\section*{The Decius--Wilson sum rule and its higher-order extensions}

The harmonic frequencies of the isotopologues of a molecule derive from one force field and are therefore not independent. The sums of their squares obey linear relations that contain no force constant, and so do the higher coefficients of the secular equation. All these relations follow from the way in which the secular coefficients depend on the reciprocal masses.

\subsection*{Premises and notation}

\textbf{(P1)} The molecule has $N$ sites $a,b,\dots$, occupied by point masses $m_a>0$. They move on one Born--Oppenheimer potential-energy surface, which is independent of the masses and unchanged by rigid translations and rotations. An isotopologue is an assignment of masses to the sites. All isotopologues thus share one equilibrium geometry, and they are described in the same Cartesian axes.

\textbf{(P2)} The potential is replaced by its quadratic part about the minimum. Let $\mathbf u$ be the column of the $3N$ Cartesian displacements and $\mathbf s=B\mathbf u$ a column of $f$ independent internal coordinates, with $f=3N-6$, or $f=3N-5$ for a linear molecule. The $f\times3N$ matrix $B$ has rank $f$ and is fixed by the equilibrium geometry. The potential energy is
\begin{equation}
V=\tfrac12\,\mathbf s^{\mathsf T}F\,\mathbf s=\tfrac12\,\mathbf u^{\mathsf T}K\,\mathbf u,
\qquad K=B^{\mathsf T}FB,
\label{eq:V}
\end{equation}
where $F$ is symmetric and positive definite. By (P1), $B$, $F$ and $K$ are the same for all isotopologues.

The $3\times3$ block of $K$ that couples sites $a$ and $b$ is written $K_{ab}$, so that $K_{ba}=K_{ab}^{\mathsf T}$. For a set $J$ of Cartesian indices, $K[J]$ is the submatrix with rows and columns in $J$, and $a(\alpha)$ is the site to which the index $\alpha$ belongs. The reciprocal masses are $\mu_a=1/m_a$, and $\boldsymbol\mu$ is the diagonal $3N\times3N$ matrix that contains each $\mu_a$ three times. Wilson's kinetic matrix and the eigenvalues of the vibrational problem are
\begin{equation}
G=B\boldsymbol\mu B^{\mathsf T},\qquad
\det(GF-\lambda_j\mathbf 1)=0,\qquad
\lambda_j=(2\pi c\,\tilde\nu_j)^2 .
\label{eq:GF}
\end{equation}
Here $c$ is the speed of light and $\tilde\nu_j$, $j=1,\dots,f$, are the harmonic wavenumbers. A degenerate value is counted as often as it occurs.

The elementary symmetric functions $\sigma_k$ and the power sums $p_k$ of the eigenvalues are defined, for $1\le k\le f$, by
\begin{equation}
\sigma_k=\sum_{j_1<\dots<j_k}\lambda_{j_1}\cdots\lambda_{j_k},
\qquad
p_k=\sum_{j=1}^{f}\lambda_j^{\,k},
\label{eq:def}
\end{equation}
with $\sigma_0=1$. Thus $\sigma_1=p_1=\operatorname{tr}(GF)$ and $\sigma_f=\det(GF)$. The $\sigma_k$ are called secular coefficients, because the secular polynomial is $\det(\lambda\mathbf 1-GF)=\sum_k(-1)^k\sigma_k\lambda^{f-k}$.

Consider a list of isotopologues, labelled $i$, with real weights $n_i$. The list is \emph{balanced to order $k$} if, for every set of at most $k$ sites and every choice of masses on these sites, the weights of the members that carry this choice add up to zero. Balance to first order is balance site by site: if the list is read as an exchange reaction with stoichiometric coefficients $n_i$, each isotope occupies each site equally often on the two sides.

\subsection*{Statement of the results}

Theorems 1 to 4 hold under (P1) and (P2), for any geometry and any force field allowed by these premises.

\textbf{Theorem 1 (dependence on the masses).} For $1\le k\le f$,
\begin{equation}
\sigma_k=\sum_{|J|=k}\det K[J]\;\prod_{\alpha\in J}\mu_{a(\alpha)},
\label{eq:minors}
\end{equation}
where $J$ runs over all sets of $k$ Cartesian indices, and
\begin{equation}
p_k=\sum_{a_1,\dots,a_k}\mu_{a_1}\cdots\mu_{a_k}\,
\operatorname{tr}\bigl(K_{a_1a_2}K_{a_2a_3}\cdots K_{a_ka_1}\bigr).
\label{eq:cycles}
\end{equation}
Both are homogeneous polynomials of degree $k$ in the reciprocal masses, with coefficients common to all isotopologues. The coefficients of $\sigma_k$ are non-negative, and its degree in any single $\mu_a$ is at most $\kappa=\min(k,3)$.

\textbf{Theorem 2 (Decius--Wilson sum rule).} The sum of the eigenvalues is linear in the reciprocal masses,
\begin{equation}
\operatorname{tr}(GF)=\sum_{j}\lambda_j=\sum_a\mu_a\operatorname{tr}K_{aa}.
\label{eq:trace}
\end{equation}
For every list that is balanced site by site,
\begin{equation}
\sum_i n_i\,\sigma_1^{(i)}=0,
\qquad\text{or equivalently}\qquad
\sum_i n_i\sum_{j}\bigl(\tilde\nu_j^{(i)}\bigr)^2=0 .
\label{eq:DW}
\end{equation}

\textbf{Theorem 3 (rules of higher order).} For every list that is balanced to order $k$,
\begin{equation}
\sum_i n_i\,\sigma_l^{(i)}=0,\qquad \sum_i n_i\,p_l^{(i)}=0,\qquad l=1,\dots,k .
\label{eq:higher}
\end{equation}
Such a list can be built from $k+1$ disjoint groups of sites. Give each group an original and a substituted set of masses, and keep the masses of all other sites fixed. For a subset $T$ of the groups, let $\sigma_k(T)$ refer to the isotopologue in which the groups in $T$ are substituted and the others are not. Then the mixed difference of order $k+1$ vanishes,
\begin{equation}
\sum_{T}(-1)^{|T|}\,\sigma_k(T)=0,
\label{eq:cube}
\end{equation}
where the sum has $2^{k+1}$ terms. The same holds for $p_k$.

\textbf{Theorem 4 (substitution at one site).} Let the reciprocal mass of one site take $\kappa+2$ distinct values $x_0,\dots,x_{\kappa+1}$, with all other masses fixed. Then the divided difference of order $\kappa+1$ vanishes,
\begin{equation}
\sum_{i=0}^{\kappa+1}\frac{\sigma_k(x_i)}{\prod_{l\ne i}(x_i-x_l)}=0 .
\label{eq:onesite}
\end{equation}
The rule connects three masses for $\sigma_1$, four for $\sigma_2$, and five for every $\sigma_k$ with $k\ge3$.

The last theorem concerns the series $\mathrm{CH}_{4-d}\mathrm D_d$, $d=0,\dots,4$, and needs one more premise.

\textbf{(P3)} The ligand sites $1,2,3,4$ form a regular tetrahedron with the site $0$ at its centre, and the potential is invariant under the point group $T_d$. The mass at site $0$ is fixed. Each ligand has the reciprocal mass $\mu_{\mathrm H}$ or $\mu_{\mathrm D}$, and $\delta=\mu_{\mathrm D}-\mu_{\mathrm H}<0$.

\textbf{Theorem 5 (tetrahedral series).} Under (P1) to (P3), $\sigma_k$ and $p_k$ depend on the number $d$ of heavy ligands and not on their positions. They obey
\begin{equation}
\begin{aligned}
\sigma_1(d)-2\sigma_1(d+1)+\sigma_1(d+2)&=0, && d=0,1,2,\\
\sigma_2(d)-3\sigma_2(d+1)+3\sigma_2(d+2)-\sigma_2(d+3)&=0, && d=0,1,\\
\sigma_3(0)-4\sigma_3(1)+6\sigma_3(2)-4\sigma_3(3)+\sigma_3(4)&=0,
\end{aligned}
\label{eq:series}
\end{equation}
and the same six relations hold with $p_k$ in place of $\sigma_k$. Define the forward difference $\Delta g(d)=g(d+1)-g(d)$ and the three force-field invariants
\begin{equation}
t=\operatorname{tr}K_{11},\qquad
q=\operatorname{tr}(K_{12}K_{21}),\qquad
w=\operatorname{tr}(K_{12}K_{23}K_{31}).
\label{eq:tqw}
\end{equation}
The differences of order $k$ are then independent of $d$ and equal to
\begin{equation}
\Delta\sigma_1=\delta\,t,\qquad
\Delta^2\sigma_2=\delta^2(t^2-q),\qquad
\Delta^3\sigma_3=\delta^3(t^3-3tq+2w),
\label{eq:lead}
\end{equation}
\begin{equation}
\Delta^2p_2=2\delta^2q,\qquad \Delta^3p_3=6\delta^3w .
\label{eq:leadp}
\end{equation}

\subsection*{Proofs}

\paragraph{From internal to Cartesian coordinates.}
With the potential \eqref{eq:V}, Newton's equations read $\ddot{\mathbf u}=-\boldsymbol\mu K\mathbf u=-\boldsymbol\mu B^{\mathsf T}F\mathbf s$. Multiplication by $B$ gives
\begin{equation}
\ddot{\mathbf s}=-GF\,\mathbf s .
\label{eq:motion}
\end{equation}
A solution proportional to $\cos\omega t$ requires $\omega^2$ to be an eigenvalue of $GF$, which is \eqref{eq:GF} with $\omega=2\pi c\tilde\nu$. Since $B$ has rank $f$ and all $\mu_a$ are positive, $G$ is positive definite. The matrix $GF$ is therefore similar to the symmetric positive definite matrix $G^{1/2}FG^{1/2}$, and all $f$ eigenvalues are real and positive.

Multiplying out the product of the factors $1+z\lambda_j$ shows that the $\sigma_k$ have the generating function
\begin{equation}
\det(\mathbf 1+zGF)=\prod_{j=1}^f(1+z\lambda_j)=\sum_{k=0}^f\sigma_kz^k .
\label{eq:gen}
\end{equation}
Sylvester's identity, $\det(\mathbf 1+zXY)=\det(\mathbf 1+zYX)$, holds for any $f\times3N$ matrix $X$ and $3N\times f$ matrix $Y$. Take $X=B$ and $Y=\boldsymbol\mu B^{\mathsf T}F$, so that $XY=GF$ and $YX=\boldsymbol\mu K$. Then
\begin{equation}
\sum_{k=0}^f\sigma_kz^k=\det(\mathbf 1+z\boldsymbol\mu K).
\label{eq:cart}
\end{equation}
The eigenvalues of $\boldsymbol\mu K$ are thus the $\lambda_j$ together with $3N-f$ zeros. The zeros add nothing to a power sum, so
\begin{equation}
p_k=\operatorname{tr}\bigl[(\boldsymbol\mu K)^k\bigr].
\label{eq:ptrace}
\end{equation}
In \eqref{eq:cart} and \eqref{eq:ptrace} the whole dependence on the masses lies in one diagonal factor.

\paragraph{Proof of Theorem 1.}
Put $A=\boldsymbol\mu K$. Each column of $\mathbf 1+zA$ is the sum of a unit column and $z$ times a column of $A$. A determinant is linear in each column, so $\det(\mathbf 1+zA)$ is a sum over all index sets $J$, the columns in $J$ being taken from $zA$ and the others from the unit matrix. Expansion along the unit columns removes the rows and columns outside $J$ and leaves
\begin{equation}
\det(\mathbf 1+zA)=\sum_J z^{|J|}\det A[J],
\label{eq:expand}
\end{equation}
where the empty set contributes $1$. Row $\alpha$ of $A$ is row $\alpha$ of $K$ multiplied by $\mu_{a(\alpha)}$. Taking this factor out of each row gives
\begin{equation}
\det A[J]=\det K[J]\prod_{\alpha\in J}\mu_{a(\alpha)} .
\label{eq:rows}
\end{equation}
Comparison of the coefficients of $z^k$ in \eqref{eq:cart} and \eqref{eq:expand} now yields \eqref{eq:minors}. The block $(a,b)$ of $A$ is $\mu_aK_{ab}$, and writing out the trace \eqref{eq:ptrace} by block multiplication yields \eqref{eq:cycles}.

Every term of either formula contains $k$ reciprocal masses, multiplied by a number formed from $K$, which is the same for all isotopologues. By \eqref{eq:V}, $K$ is positive semidefinite. So is each $K[J]$, whence $\det K[J]\ge0$. Finally, the power of $\mu_a$ in a term of \eqref{eq:minors} is the number of indices in $J$ that belong to site $a$. The set $J$ has $k$ distinct elements and the site has three Cartesian indices, so this power is at most $\min(k,3)$. This completes the proof.

For $k\le3$ the coefficient of $\mu_a^k$ in $\sigma_k$ is the sum of the principal minors of order $k$ of $K_{aa}$. The bound on the degree is therefore reached for these $k$ whenever $K_{aa}$ is positive definite. The power sums have no corresponding bound of three, because a site may be repeated in \eqref{eq:cycles} any number of times. The coefficient of $\mu_a^k$ in $p_k$ is $\operatorname{tr}(K_{aa}^k)$, which is positive unless $K_{aa}=0$.

\paragraph{Proof of Theorem 2.}
For $k=1$ the minors in \eqref{eq:minors} are the diagonal elements of $K$. Collecting the three elements of each site gives \eqref{eq:trace}. A weighted sum over the list is then
\begin{equation}
\sum_in_i\,\sigma_1^{(i)}=\sum_a\operatorname{tr}K_{aa}\sum_in_i\,\mu_a^{(i)} .
\label{eq:swap}
\end{equation}
For a fixed site $a$, sort the members by the isotope that they carry there. Within each class $\mu_a^{(i)}$ is constant, and the weights add up to zero by the balance condition. Every inner sum in \eqref{eq:swap} therefore vanishes, whatever the force constants are. Division by $(2\pi c)^2$ gives the second form of \eqref{eq:DW}.

\paragraph{Proof of Theorem 3.}
Let $l\le k$. By Theorem 1, $\sigma_l$ and $p_l$ are linear combinations of monomials of degree $l$, with coefficients that do not depend on $i$. It suffices to show that the weighted sum of each monomial vanishes. A monomial of degree $l$ involves at most $l$ different sites. Sort the members of the list by the masses that they carry on these sites. Within each class the monomial has one value, and the weights add up to zero because the list is balanced to order $k$. Each class thus contributes zero, which proves \eqref{eq:higher}.

It remains to show that the list with the weights $(-1)^{|T|}$ is balanced to order $k$. Choose at most $k$ sites. The $k+1$ groups are disjoint, so at least one group contains none of the chosen sites. Pair each subset $T$ that lacks this group with the subset obtained by adding it. The two members of a pair carry the same masses on the chosen sites and have opposite weights. The weights therefore cancel for every choice of masses on these sites, and \eqref{eq:cube} follows from \eqref{eq:higher}.

\paragraph{Proof of Theorem 4.}
With the other masses fixed, $\sigma_k$ is a polynomial of degree at most $\kappa$ in the variable $x=\mu_a$. A polynomial of degree at most $\kappa+1$ is determined by its values at $\kappa+2$ distinct points, so $\sigma_k$ coincides with its Lagrange interpolation polynomial,
\begin{equation}
\sigma_k(x)=\sum_{i=0}^{\kappa+1}\sigma_k(x_i)\prod_{l\ne i}\frac{x-x_l}{x_i-x_l}.
\label{eq:lagrange}
\end{equation}
The coefficient of $x^{\kappa+1}$ is zero on the left, and on the right it is the sum in \eqref{eq:onesite}. This proves the rule. Applied to $p_4$ with five masses, the same comparison gives $\operatorname{tr}(K_{aa}^4)$ in place of zero. The five-mass rule for $k>3$ is thus a property of the secular coefficients that the power sums do not share.

\paragraph{Proof of Theorem 5.}
A symmetry operation acts on displacements through an orthogonal $3\times3$ matrix $R$ and sends each site $a$ to a site $a'$. Invariance of the potential means
\begin{equation}
K_{a'b'}=R\,K_{ab}\,R^{\mathsf T}.
\label{eq:sym}
\end{equation}
In the trace of a closed product of blocks, as in \eqref{eq:cycles}, the factors $R^{\mathsf T}R$ cancel. Such traces are therefore unchanged when the sites are permuted by a symmetry operation. The reflection in the plane through the centre and two ligands exchanges the other two ligands, and these exchanges generate all permutations of the four. Hence $p_k$ is a symmetric function of $\mu_1,\dots,\mu_4$. Newton's identities,
\begin{equation}
k\,\sigma_k=\sum_{l=1}^k(-1)^{l-1}\sigma_{k-l}\,p_l ,
\label{eq:newton}
\end{equation}
express $\sigma_k$ through $p_1,\dots,p_k$, so $\sigma_k$ is symmetric as well. Both functions are therefore fixed by $d$. For the same reason the traces \eqref{eq:tqw} keep their values when $1,2,3$ are replaced by any three distinct ligands.

For $k\le3$, take $k+1$ ligands as the groups of Theorem 3, one site to a group, and put deuterium on $d$ of the remaining $3-k$ ligands. There are $\binom{k+1}{l}$ subsets $T$ with $l$ elements, and each gives a molecule with $d+l$ heavy ligands. Equation \eqref{eq:cube} becomes
\begin{equation}
\sum_{l=0}^{k+1}(-1)^l\binom{k+1}{l}\sigma_k(d+l)=0,\qquad 0\le d\le3-k,
\label{eq:binom}
\end{equation}
which is \eqref{eq:series}. The argument for $p_k$ is the same.

To find the differences of order $k$, let $\Delta_a$ denote the value of a function at $\mu_a=\mu_{\mathrm D}$ minus its value at $\mu_a=\mu_{\mathrm H}$. The same counting of subsets shows that $\Delta_1\cdots\Delta_k\sigma_k=\Delta^k\sigma_k(d)$ when $d$ of the other ligands are heavy. The operator $\Delta_a$ annihilates every monomial that lacks $\mu_a$. A monomial of degree $k$ that contains each of $\mu_1,\dots,\mu_k$ is their product, and $\Delta_1\cdots\Delta_k$ turns it into $\delta^k$. Writing $[M]P$ for the coefficient of the monomial $M$ in the polynomial $P$, we have
\begin{equation}
\Delta^k\sigma_k=\delta^k\,[\mu_1\cdots\mu_k]\,\sigma_k,\qquad
\Delta^kp_k=\delta^k\,[\mu_1\cdots\mu_k]\,p_k .
\label{eq:coef}
\end{equation}
In \eqref{eq:cycles} two distinct ligands occur in two orders and three distinct ligands in six, so that
\begin{equation}
[\mu_1]\,p_1=t,\qquad [\mu_1\mu_2]\,p_2=2q,\qquad [\mu_1\mu_2\mu_3]\,p_3=6w .
\label{eq:pcoef}
\end{equation}
This proves \eqref{eq:leadp} and the first of \eqref{eq:lead}. For the other two, \eqref{eq:newton} gives
\begin{equation}
\sigma_2=\tfrac12\bigl(p_1^2-p_2\bigr),\qquad
\sigma_3=\tfrac16\bigl(p_1^3-3p_1p_2+2p_3\bigr).
\label{eq:s23}
\end{equation}
The coefficient of $\mu_1\mu_2$ in $p_1^2$ is $2t^2$, so that in $\sigma_2$ it is $t^2-q$. The coefficient of $\mu_1\mu_2\mu_3$ in $p_1^3$ is $6t^3$. In $p_1p_2$ it is $6tq$, since any of the three ligands can supply the factor $t$ while the other two supply $2q$. In $\sigma_3$ it is therefore $\tfrac16(6t^3-18tq+12w)=t^3-3tq+2w$. This completes the proof.

\paragraph{Consequences for the series.}
By \eqref{eq:series}, $\sigma_1$, $\sigma_2$ and $\sigma_3$ are polynomials in $d$ of degree at most one, two and three. Any $k+1$ members of the series thus determine $\sigma_k$ for the others. In particular,
\begin{equation}
\sigma_1(d)=\Bigl(1-\frac d4\Bigr)\sigma_1(0)+\frac d4\,\sigma_1(4).
\label{eq:linear}
\end{equation}
The coefficients of $\sigma_k$ are non-negative and $\delta$ is negative, so \eqref{eq:coef} implies $(-1)^k\Delta^k\sigma_k\ge0$. Since $K_{21}=K_{12}^{\mathsf T}$, the invariant $q$ is the sum of the squares of the nine elements of $K_{12}$. By \eqref{eq:leadp}, the sum of the fourth powers of the harmonic wavenumbers is therefore a convex function of $d$, and it is linear if and only if the block $K_{12}$ vanishes.

\subsection*{Numerical illustration: a model of the series from $\mathrm{CH_4}$ to $\mathrm{CD_4}$}

Let the bonds have the equilibrium length $r$ and the directions
\begin{equation}
\mathbf e_1=\frac{(1,1,1)}{\sqrt3},\quad
\mathbf e_2=\frac{(1,-1,-1)}{\sqrt3},\quad
\mathbf e_3=\frac{(-1,1,-1)}{\sqrt3},\quad
\mathbf e_4=\frac{(-1,-1,1)}{\sqrt3}.
\label{eq:dirs}
\end{equation}
The bond angle $\theta$ then has $\cos\theta=-1/3$ and $\sin\theta=2\sqrt2/3$. Let $\mathbf u_a$ be the displacement of site $a$, $\rho_a$ the extension of bond $a$, and $\eta_{ab}$ the change of the angle between bonds $a$ and $b$ multiplied by $r$. To first order the unit vector along bond $a$ changes by $(\mathbf 1-\mathbf e_a\mathbf e_a^{\mathsf T})(\mathbf u_a-\mathbf u_0)/r$. Differentiating the bond length and the scalar product of two such unit vectors gives
\begin{equation}
\begin{gathered}
\rho_a=\mathbf e_a\cdot(\mathbf u_a-\mathbf u_0),\qquad
\eta_{ab}=\mathbf v_{ab}\cdot(\mathbf u_a-\mathbf u_0)+\mathbf v_{ba}\cdot(\mathbf u_b-\mathbf u_0),\\
\mathbf v_{ab}=\frac{\mathbf e_a\cos\theta-\mathbf e_b}{\sin\theta}=-\frac{\mathbf e_a+3\mathbf e_b}{2\sqrt2}.
\end{gathered}
\label{eq:coords}
\end{equation}
The model potential is
\begin{equation}
V=\tfrac12F_r\sum_a\rho_a^2+\tfrac12F_\theta\sum_{a<b}\eta_{ab}^2 ,
\label{eq:model}
\end{equation}
with the assumed force constants $F_r=540$ N/m and $F_\theta=45$ N/m. All numbers below belong to this model. The given masses are $m_{\mathrm C}=12$ amu, $m_{\mathrm H}=1.00783$ amu and $m_{\mathrm D}=2.01410$ amu. The length $r$ does not appear in $K$. Because the four $\mathbf e_a$ add up to zero, so do the six $\eta_{ab}$. Five of them and the four $\rho_a$ serve as the $f=9$ internal coordinates.

Inserting \eqref{eq:coords} into \eqref{eq:model} gives the ligand blocks
\begin{equation}
K_{aa}=F_r\,\mathbf e_a\mathbf e_a^{\mathsf T}+F_\theta\sum_{b\ne a}\mathbf v_{ab}\mathbf v_{ab}^{\mathsf T},
\qquad
K_{ab}=F_\theta\,\mathbf v_{ab}\mathbf v_{ba}^{\mathsf T}\quad(a\ne b).
\label{eq:blocks}
\end{equation}
From $\mathbf e_a\cdot\mathbf e_b=-1/3$ it follows that $|\mathbf v_{ab}|^2=1$, that $\mathbf v_{ab}\cdot\mathbf v_{ac}=-1/2$ for distinct ligands $a,b,c$, and that $|\mathbf v_{ab}+\mathbf v_{ba}|^2=8/3$. The trace $w$ contains three scalar products of the second kind, and $\operatorname{tr}K_{00}$ receives $F_r$ from each bond and $8F_\theta/3$ from each angle. Hence
\begin{equation}
t=F_r+3F_\theta,\qquad q=F_\theta^2,\qquad w=-\tfrac18F_\theta^3,\qquad
\operatorname{tr}K_{00}=4F_r+16F_\theta ,
\label{eq:modelinv}
\end{equation}
and \eqref{eq:trace} becomes
\begin{equation}
\sigma_1(d)=\mu_{\mathrm C}(4F_r+16F_\theta)+\bigl[(4-d)\mu_{\mathrm H}+d\,\mu_{\mathrm D}\bigr](F_r+3F_\theta).
\label{eq:models1}
\end{equation}

The individual eigenvalues are found, without use of the sum rules, by diagonalising the symmetric $15\times15$ matrix $\boldsymbol\mu^{1/2}K\boldsymbol\mu^{1/2}$, which is similar to $\boldsymbol\mu K$. Each isotopologue has six zero and nine positive eigenvalues. The harmonic wavenumbers in $\mathrm{cm^{-1}}$, in ascending order, are as follows.

\begin{center}
\begin{tabular}{crrrrr}
\hline
$j$ & $\mathrm{CH_4}$ & $\mathrm{CH_3D}$ & $\mathrm{CH_2D_2}$ & $\mathrm{CHD_3}$ & $\mathrm{CD_4}$\\
\hline
1 & 1346.7 & 1181.4 & 1037.3 & 1024.3 & 1010.9\\
2 & 1346.7 & 1181.4 & 1117.2 & 1036.0 & 1010.9\\
3 & 1346.7 & 1332.2 & 1256.6 & 1036.0 & 1010.9\\
4 & 1507.8 & 1457.6 & 1306.0 & 1284.0 & 1066.6\\
5 & 1507.8 & 1457.6 & 1429.0 & 1284.0 & 1066.6\\
6 & 3015.6 & 2308.9 & 2245.3 & 2187.1 & 2133.2\\
7 & 3186.5 & 3067.9 & 2378.1 & 2377.0 & 2375.9\\
8 & 3186.5 & 3186.3 & 3112.1 & 2377.0 & 2375.9\\
9 & 3186.5 & 3186.3 & 3186.1 & 3150.9 & 2375.9\\
\hline
\end{tabular}
\end{center}

From here on $\sigma_k$ and $p_k$ are given in units of $(2\pi c\tilde\nu_0)^{2k}$, with the reference wavenumber $\tilde\nu_0=2000\ \mathrm{cm^{-1}}$. All sums and differences are formed from unrounded eigenvalues.

\begin{center}
\begin{tabular}{crrrrr}
\hline
$d$ & $\sigma_1$ & $\sigma_2$ & $\sigma_3$ & $\sigma_4$ & $p_2$\\
\hline
0 & 12.3859 & 63.8233 & 177.6253 & 291.3732 & 25.7637\\
1 & 10.9661 & 49.5259 & 119.7226 & 169.6011 & 21.2025\\
2 & 9.5462 & 37.2355 & 77.3724 & 94.1270 & 16.6592\\
3 & 8.1264 & 26.9520 & 47.7507 & 49.6344 & 12.1339\\
4 & 6.7065 & 18.6755 & 28.0336 & 24.7613 & 7.6265\\
\hline
\end{tabular}
\end{center}

The four first differences of $\sigma_1$ all equal $-1.4198$, the three second differences of $\sigma_2$ equal $2.0070$, and the two third differences of $\sigma_3$ equal $-2.8240$. These are the values of \eqref{eq:lead} with the invariants \eqref{eq:modelinv}, and their constancy is the content of the six rules \eqref{eq:series}. The fourth difference of $\sigma_4$ is $3.955$, so the last rule of \eqref{eq:series} does not extend to $\sigma_4$.

Because the differences of order $k$ are constant for $k\le3$, the $k+1$ lightest molecules fix $\sigma_k$ for the rest of the series. The figure shows $\sigma_k(d)/\sigma_k(0)$ for the model with $F_r=540$ N/m and $F_\theta=45$ N/m: the points come from the diagonalisation, and each curve is the polynomial of degree $k$ through the first $k+1$ points, with a physical meaning only at integer $d$. The heavier molecules, which were not used to draw the curves, fall on the straight line for $\sigma_1$, on the parabola for $\sigma_2$ and on the cubic for $\sigma_3$.

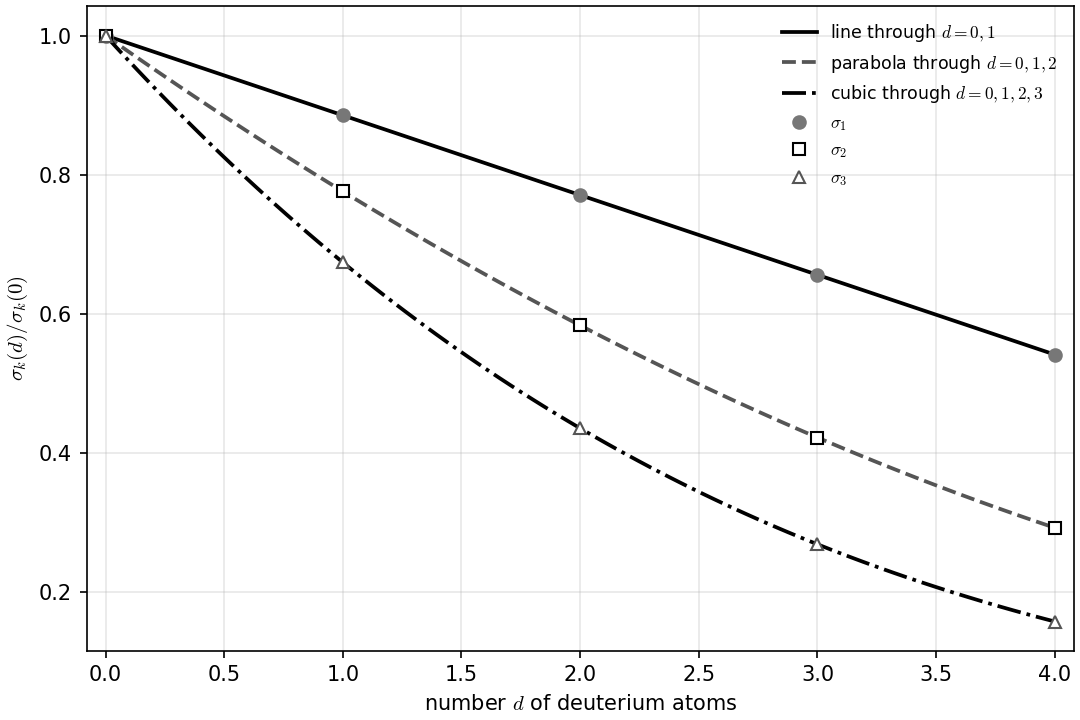

For the exchange $\mathrm{CH_4}+\mathrm{CD_4}\rightleftharpoons2\,\mathrm{CH_2D_2}$, the Decius--Wilson rule equates $\sigma_1(0)+\sigma_1(4)=19.0924$ with $2\sigma_1(2)=19.0924$. The corresponding sums of the unsquared wavenumbers do not balance: those of $\mathrm{CH_4}$ and $\mathrm{CD_4}$ together, minus twice that of $\mathrm{CH_2D_2}$, leave $-78.3\ \mathrm{cm^{-1}}$.

The third-order rule gives $\sigma_3$ of $\mathrm{CD_4}$ from the four lighter molecules as $4\sigma_3(3)-6\sigma_3(2)+4\sigma_3(1)-\sigma_3(0)=28.0336$, which is the tabulated value. The second differences of $p_2$ all equal $0.0179$. With the units restored, \eqref{eq:leadp} converts this curvature into $\sqrt q=45.0$ N/m, the bending constant $F_\theta$ of the model.